PROBLEM: A PERMALLOY EDGE UNDER A VERTICAL ION BEAM

A Permalloy edge in a magnetic head is milled by a uniform beam of singly charged argon ions travelling along −z. The edge is treated as a model system: one homogeneous alloy with fixed total atomic density n, extending below every point followed. Redeposition, reflected ions and surface diffusion are left out. The profile does not vary along y.

Conventions
• z = h(x,t) is the surface height, and h_x = tan θ. The surface rises to the right, with 0 ≤ θ < 90°. For this beam θ is also the angle between the beam and the surface normal.
• J is the number of ions per unit time and per unit area perpendicular to the beam.
• Y(θ) is the total number of atoms removed per ion.

Data
• Ion current density: j = 0.5 mA/cm²
• Milling time: t = 240 s
• Atomic density, assumed: n = 9 × 10²² cm⁻³
• Yield at normal incidence, assumed: Y₀ = 1.5
• Angular law, assumed: Y(θ) = Y₀ u² exp(1 − u), with u = 1/cos θ
• Initial profile, with R = 200 nm:
  flat top: h = 0 for x ≥ 0
  rounded shoulder: h = −x²/(2R) for −√3 R ≤ x ≤ 0
  straight flank: h = √3 x + 3R/2 for x ≤ −√3 R
The flank has θ = 60° and continues without a foot in this model.

Find
(a) the velocity of a point of fixed slope;
(b) the positions at time t of the shoulder points with θ = 0, 15°, 30°, 45° and 60°;
(c) the time at which the smooth solution ends, and the radius of curvature at the upper end of the shoulder at time t.

SOLUTION

(a) Velocity of a point of fixed slope

A surface element above the horizontal area dx dy receives J dx dy dt ions in time dt. They remove J Y dx dy dt atoms, which fill the volume J Y dx dy dt/n. Dividing by dx dy gives the height change:

h_t = −(J/n) Y(θ).

Put p = h_x = tan θ and H(p) = (J/n) Y(arctan p). Then h_t = −H(p). On each smooth piece of the profile, differentiation with respect to x gives

p_t + H′(p) p_x = 0.

Follow a point that moves with dx/dt = H′(p). Its slope changes at the rate

dp/dt = p_t + p_x dx/dt = 0.

So p stays fixed, H′(p) stays fixed, and x changes linearly in time. The height of the same point obeys

dz/dt = h_t + h_x dx/dt = p H′(p) − H(p),

which is also constant. The path is a straight line, a characteristic. Since dθ/dp = cos²θ,

dx/dt = (J/n) cos²θ dY/dθ
dz/dt = (J/n) [sin θ cos θ dY/dθ − Y].

Check: the upward unit normal is (−sin θ, cos θ). The velocity component along it is −(J/n) Y cos θ. The terms in dY/dθ cancel, and what remains is the normal erosion rate for the flux J cos θ on the inclined surface.

At the joins of the initial profile height and slope are continuous, so the pieces on both sides give a join the same path.

(b) Positions at time t

Ion flux:
J = j/e = 3.12 × 10¹⁵ cm⁻² s⁻¹, with e the elementary charge.

Erosion rate of the flat top:
v₀ = J Y₀/n = 0.520 nm/s.
Units: (cm⁻² s⁻¹)/(cm⁻³) = cm/s.

From du/dθ = u tan θ,

dY/dθ = Y₀ u² (2 − u) tan θ exp(1 − u).

The yield peaks at u = 2, which is the flank angle. Insert this derivative in (a), with cos²θ = 1/u² and tan²θ = u² − 1:

dx/dt = v₀ tan θ (2 − u) exp(1 − u)
dz/dt = v₀ (u² − u³ + u − 2) exp(1 − u).

On the shoulder the initial slope is p = −x/R. The point with angle θ therefore starts at

x₀ = −R tan θ, z₀ = −(R/2) tan²θ.

Worked case, θ = 30°: u = 1.155.

dx/dt = 0.217 nm/s
dz/dt = −0.469 nm/s
x = -115.5 nm + (0.217 nm/s)(240 s) = -63.3 nm
z = -33.3 nm + (−0.469 nm/s)(240 s) = -145.8 nm

The same steps give all five points. Lengths are in nm, velocities in nm/s.

θ | x₀ | z₀ | dx/dt | dz/dt | x(t) | z(t)
0° | 0 | 0 | 0 | −0.520 | 0 | -124.8
15° | -53.6 | -7.2 | 0.130 | −0.503 | -22.4 | -128.0
30° | -115.5 | -33.3 | 0.217 | −0.469 | -63.3 | -145.8
45° | -200.0 | -100.0 | 0.201 | −0.486 | -151.7 | -216.7
60° | -346.4 | -300.0 | 0 | −0.765 | -346.4 | -483.7

For 0 < θ < 60° the yield rises with θ, so dx/dt > 0: these points move towards the flat top. At the yield peak dY/dθ = 0, and the point moves straight down.

(c) End of the smooth solution

The positions in (b) describe one surface as long as the points keep their order in x. On the shoulder

x(p,t) = −R p + H′(p) t, ∂x/∂p = −R + H″(p) t.

With u = √(1 + p²), two differentiations of H = v₀ u² exp(1 − u) give

H″(p) = v₀ exp(1 − u) [1 − 4u + u² + 3/u].

The bracket can be rewritten as

1 + (u − 1)(u² − 3u − 3)/u.

On the shoulder 1 ≤ u ≤ 2, so u² − 3u − 3 = u(u − 3) − 3 < 0 and the bracket is at most 1. The exponential is also at most 1. Hence H″ ≤ v₀, with equality at p = 0. It follows that ∂x/∂p < 0 on the whole shoulder as long as t < t_c, where

t_c = R/v₀ = (200 nm)/(0.520 nm/s) = 385 s.

The points of the flat top and of the flank have dx/dt = 0, so they keep their order too. The milling time of 240 s is shorter than t_c, and the table in (b) is valid.

At the upper end of the shoulder p = 0 and H″ = v₀. Approached from the shoulder side,

h_xx = 1/(∂x/∂p) = −1/(R − v₀t).

Since the slope is zero there, the radius of curvature is

R − v₀t = 200 nm − 124.8 nm = 75.2 nm.

The radius shrinks linearly and reaches zero at t_c. Just after t_c, points of small positive slope have x > 0, where the flat top already lies. The formulas then give two heights at one x, and the smooth solution has ended: a corner forms at the top of the edge. By then the flat top has sunk by v₀t_c = R. In this model that depth, 200 nm, does not depend on J, n or Y₀.

The rounded shoulder sharpens at its upper end as the surface sinks, while the flat top stays level and the flank keeps its slope. The curves show the surface height h(x,t) at the start, at the milling time of 240 s and at 360 s, shortly before t_c. All three are for j = 0.5 mA/cm², n = 9 × 10²² cm⁻³, Y₀ = 1.5 and R = 200 nm.

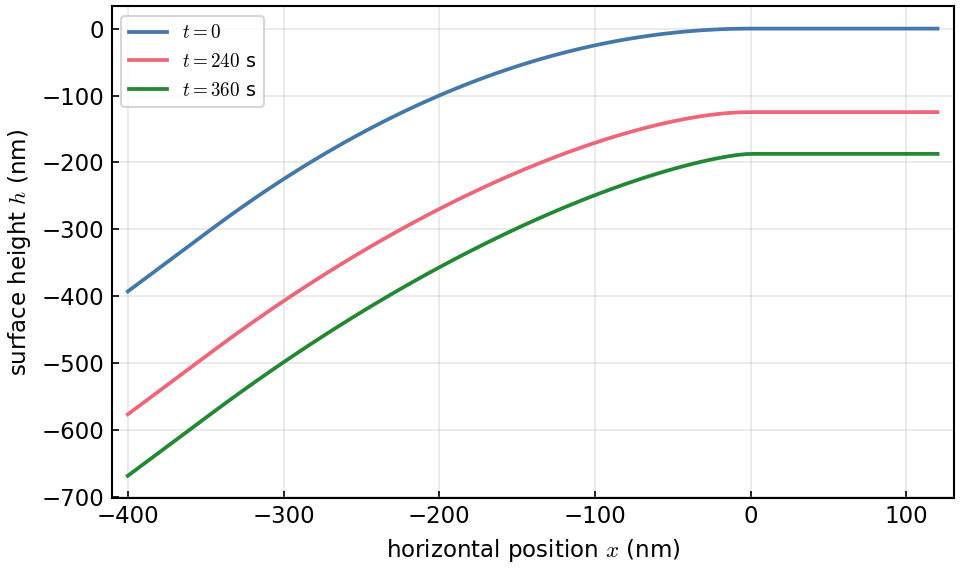

RESULT

(a) dx/dt = (J/n) cos²θ dY/dθ and dz/dt = (J/n)[sin θ cos θ dY/dθ − Y], both constant along the path.
(b) After 240 s the 30° point of the model edge is at x = -63.3 nm, z = -145.8 nm; the other points are in the table.
(c) The smooth solution ends at t_c = 385 s. At 240 s the radius at the upper end of the shoulder is 75.2 nm.